\section*{Pfann profile after one zone pass: iron in a model silicon rod}

\paragraph{Premises and notation.}
A rod of length $H$ and constant cross-section carries a solute at uniform concentration $C_0$, counted in atoms per volume. A molten zone of length $L<H$ is opened at the end $x=0$ and then moved towards $x=H$. I write $x$ for the position of the freezing interface and $N=H/L$ for the rod length in units of the zone length. I use these premises throughout:
\begin{itemize}
\item the liquid is well mixed, with concentration $C_L$;
\item solute does not diffuse in the solid, and none is gained or lost through the surface;
\item solid and liquid have equal density, so the zone length stays $L$ while both interfaces move;
\item the solid forms with $C_s=kC_L$, where $k$ is constant and $0<k<1$.
\end{itemize}

\section*{Problem 1: the solute balance of the moving zone}

Find the differential equation and the starting value for $C_L(x)$ while the melting interface is still inside the rod.

\paragraph{Solution.}
Per unit cross-section the zone holds the amount $LC_L$. When it advances by $dx$, the melting interface brings in $C_0\,dx$ and the freezing interface takes out $kC_L\,dx$. Hence
\begin{equation}
L\frac{dC_L}{dx}=C_0-kC_L,\qquad 0\le x\le H-L .
\label{eq:balance}
\end{equation}
The first zone is made by melting the uniform rod between $0$ and $L$, before anything freezes. This fixes the starting value $C_L(0)=C_0$. At that moment the right-hand side of \eqref{eq:balance} is $(1-k)C_0>0$, so the zone begins by gaining solute.

\section*{Problem 2: the profile behind the moving zone}

Solve \eqref{eq:balance} and give the concentration left in the solid.

\paragraph{Solution.}
The right-hand side vanishes at $C_L=C_0/k$, so I measure the liquid from there and set $y=C_L-C_0/k$. Then
\begin{equation}
\frac{dy}{dx}=-\frac{k}{L}\,y,\qquad y(0)=-\frac{1-k}{k}\,C_0 ,
\end{equation}
and therefore
\begin{equation}
C_L(x)=\frac{C_0}{k}\left[1-(1-k)e^{-kx/L}\right].
\label{eq:liquid}
\end{equation}
Multiplication by $k$ gives the solid:
\begin{equation}
\frac{C_s(x)}{C_0}=1-(1-k)e^{-kx/L},\qquad 0\le x\le H-L .
\label{eq:pfann}
\end{equation}
The first solid has $C_s=kC_0$. From there the profile rises towards $C_0$, and the gap $C_0-C_s$ shrinks by a factor $e$ over the distance $L/k$. A small $k$ thus does two things: it lowers the starting value and it stretches the rise.

\section*{Problem 3: the last zone length}

At $x=H-L$ the melting interface reaches the end of the rod. Find the profile in the remaining length $L$, and the change of slope at the joint.

\paragraph{Solution.}
No fresh solid enters now, and the liquid shortens as it freezes. Let $z=H-x$ be its remaining length. The liquid holds $zC_L$ per unit cross-section. A change $dz<0$ creates solid of length $-dz$, which removes $kC_L(-dz)$, so
\begin{equation}
d(zC_L)=kC_L\,dz
\quad\Longrightarrow\quad
\frac{dC_L}{C_L}=(k-1)\frac{dz}{z}.
\label{eq:normal}
\end{equation}
The starting point is $z=L$ with the liquid that \eqref{eq:liquid} delivers at $x=H-L$. I abbreviate
\begin{equation}
B=1-(1-k)e^{-k(N-1)},\qquad C_L(H-L)=\frac{BC_0}{k}.
\label{eq:B}
\end{equation}
Integration of \eqref{eq:normal} and multiplication by $k$ give the normal-freezing law for the tail:
\begin{equation}
\frac{C_s(x)}{C_0}=B\left(\frac{H-x}{L}\right)^{k-1},\qquad H-L\le x<H .
\label{eq:tail}
\end{equation}
At $x=H-L$ both branches equal $B$, so the concentration is continuous. The slopes of $C_s/C_0$ there are $k(1-k)e^{-k(N-1)}/L$ on the left and $(1-k)B/L$ on the right. Their difference is
\begin{equation}
\frac{1-k}{L}\left[B-ke^{-k(N-1)}\right]=\frac{1-k}{L}\left[1-e^{-k(N-1)}\right]>0 .
\end{equation}
The profile has a kink and turns upwards at the joint.

\section*{Problem 4: is all the solute accounted for?}

Integrate the two branches over the rod and compare with the amount $C_0H$ put in.

\paragraph{Solution.}
The first branch contributes
\begin{equation}
\int_0^{H-L}\frac{C_s}{C_0}\,dx=H-L-\frac{(1-k)L}{k}\left[1-e^{-k(N-1)}\right].
\end{equation}
In the tail the integrand diverges at $x=H$, but its exponent $k-1$ lies above $-1$, so the integral converges:
\begin{equation}
\int_{H-L}^{H}\frac{C_s}{C_0}\,dx=BL\int_0^1 w^{k-1}\,dw=\frac{BL}{k}
=\frac{L}{k}\left[1-(1-k)e^{-k(N-1)}\right].
\end{equation}
In the sum the exponentials cancel, and what remains is
\begin{equation}
H-L-\frac{(1-k)L}{k}+\frac{L}{k}=H .
\end{equation}
The balance closes. It also gives me the share of the solute that stays in the first $H-L$ of the rod, without a further integral:
\begin{equation}
f=1-\frac{B}{kN}.
\label{eq:share}
\end{equation}

\section*{Problem 5: small $k$, and a comparison with freezing the whole rod}

Simplify \eqref{eq:pfann} for small $k$. Then compare it with a rod that is melted completely and frozen from $x=0$ under the same premises.

\paragraph{Solution.}
Let $\xi=x/L$. For $u\ge0$ the exponential obeys $1-u\le e^{-u}\le 1-u+u^2/2$. With $u=k\xi$ this encloses the profile:
\begin{equation}
0\le k(1+\xi)-\frac{C_s}{C_0}\le k^2\xi\left(1+\frac{\xi}{2}\right).
\end{equation}
Since $1+\xi/2\le1+\xi$, the straight line
\begin{equation}
\frac{C_s}{C_0}\simeq k\left(1+\frac{x}{L}\right)
\label{eq:line}
\end{equation}
deviates from \eqref{eq:pfann} by at most the fraction $k\xi$ of its own value.

For the fully melted rod I integrate \eqref{eq:normal} from $z=H$ and $C_L=C_0$:
\begin{equation}
\frac{C_s^{\mathrm{nf}}}{C_0}=k\left(1-\frac{x}{H}\right)^{k-1}\simeq\frac{kN}{N-\xi},
\label{eq:nf}
\end{equation}
where the last form is of first order in $k$ at fixed $\xi<N$. To this order the difference between the two processes is
\begin{equation}
\frac{C_s-C_s^{\mathrm{nf}}}{kC_0}\simeq 1+\xi-\frac{N}{N-\xi}=\frac{\xi\,(N-1-\xi)}{N-\xi}.
\label{eq:diff}
\end{equation}
It is positive for $0<\xi<N-1$. So a single zone pass leaves more solute there than one directional freezing of the whole melt.

I can read the reason from the liquid. To leading order the solid keeps nothing. The zone then carries $C_0(x+L)$ in the length $L$, while the full melt carries $C_0H$ in the length $H-x$. At $x=H-L$ both reduce to $C_0H$ in the length $L$, and the two profiles meet. Beyond that point they coincide to first order, because $B/k\to N$ as $k\to0$.

\section*{Problem 6: iron in metallurgical silicon, usable length}

I take a model rod of metallurgical silicon with iron as its one solute. The rod is 100 cm long, the zone 10 cm, and the iron concentration is 5 × 10¹⁹ cm$^{-3}$. For the segregation coefficient I assume $k=$ 10⁻⁵. I also assume that this value holds up to a liquid concentration $C_m=$ 5 × 10²¹ cm$^{-3}$. What profile does one pass leave, and what length stays below a target of $C_t=$ 3 × 10¹⁵ cm$^{-3}$?

\paragraph{Solution.}
The distance $L/k$ is 10000 m. The rod is less than a thousandth of that, so the profile stays far below the level $C_0$ in the whole region behind the moving zone. By the bound of Problem 5, the straight line \eqref{eq:line} deviates there by at most a fraction 9.00 × 10⁻⁵. The full formulas \eqref{eq:pfann} and \eqref{eq:nf} give these iron concentrations in the solid:

\begin{center}
\begin{tabular}{lll}
$x$ (cm) & one zone pass (cm$^{-3}$) & whole rod frozen once (cm$^{-3}$)\\
\hline
0 & 5.00 × 10¹⁴ & 5.00 × 10¹⁴\\
30 & 2.00 × 10¹⁵ & 7.14 × 10¹⁴\\
60 & 3.50 × 10¹⁵ & 1.25 × 10¹⁵\\
90 & 5.00 × 10¹⁵ & 5.00 × 10¹⁵
\end{tabular}
\end{center}

The columns start together, separate in the middle and meet again at $x=H-L$, as \eqref{eq:diff} requires.

Both branches of the zone profile rise with $x$, so the usable part is a single piece that begins at $x=0$. The target lies between $kC_0$ and $BC_0$, so it is reached on the first branch. Solving \eqref{eq:pfann} for $x$ gives
\begin{equation}
x_t=\frac{L}{k}\ln\frac{1-k}{1-C_t/C_0},
\end{equation}
which is 50.0 cm. For the rod frozen as a whole, \eqref{eq:nf} gives
\begin{equation}
x_t^{\mathrm{nf}}=H\left[1-\left(\frac{kC_0}{C_t}\right)^{1/(1-k)}\right],
\end{equation}
which is 83.3 cm. In this model one directional freezing of the whole melt yields the longer usable piece.

The zone-pass profile climbs almost in a straight line, while the profile of the rod frozen as a whole stays low for longer, crosses the target later and then bends up steeply to meet the first at $x=H-L$. The plot shows the iron concentration in the solid over $0\le x\le H-L$ for both processes, with $H=$ 100 cm, $L=$ 10 cm, $C_0=$ 5 × 10¹⁹ cm$^{-3}$ and $k=$ 10⁻⁵ held fixed.

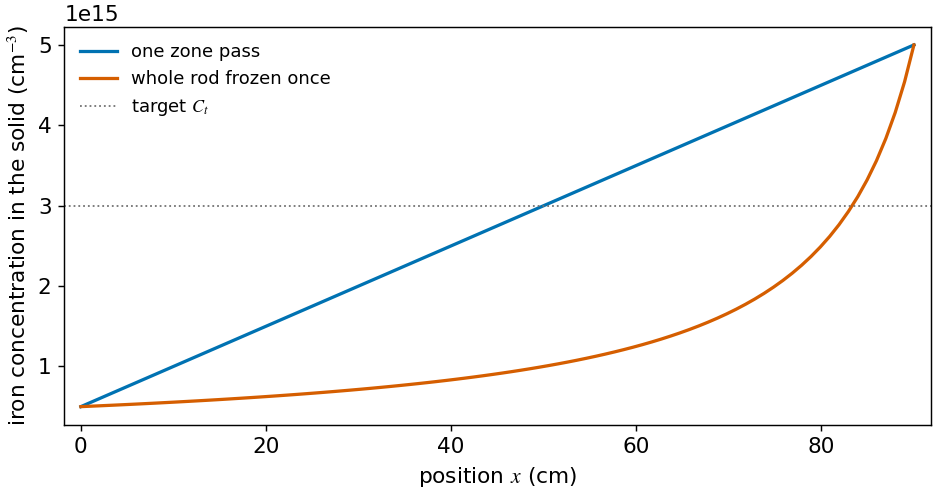

\section*{Problem 7: where the iron of the model rod ends up}

Follow the last zone until its liquid reaches $C_m$, and find how much iron has been left behind in the solid by then.

\paragraph{Solution.}
When the zone arrives at the end of the rod, its liquid holds $BC_0/k=$ 5.00 × 10²⁰ cm$^{-3}$. This is below $C_m$, so \eqref{eq:tail} takes over with the same $k$. By \eqref{eq:share} the solid behind the zone has kept a share $f=$ 4.95 × 10⁻⁵ of all the iron.

The liquid then follows $C_L=(BC_0/k)(z/L)^{k-1}$. It reaches $C_m$ at the remaining length
\begin{equation}
z_m=L\left(\frac{BC_0}{kC_m}\right)^{1/(1-k)},
\end{equation}
which is 1.00 cm. The premise of constant $k$ ends here, so I assign no profile to this tip. Its iron content still follows from the balance, because the tip holds $C_mz_m$ per unit cross-section. The share left in the rest of the rod is
\begin{equation}
1-\frac{C_mz_m}{C_0H},
\end{equation}
with the value 7.25 × 10⁻⁵. Cutting off the tip removes all the other iron.

The second branch carries this result. If I extended \eqref{eq:pfann} to $x=H$, the integrated profile would contain the share
\begin{equation}
1-\frac{1-k}{kN}\left(1-e^{-kN}\right)
\end{equation}
of the iron, which is 6.00 × 10⁻⁵. The rest would be missing from the balance. For the model rod, the one-pass profile is therefore \eqref{eq:pfann} up to $x=H-L$, followed by \eqref{eq:tail} up to $x=H-z_m$, with nearly all the iron in the tip.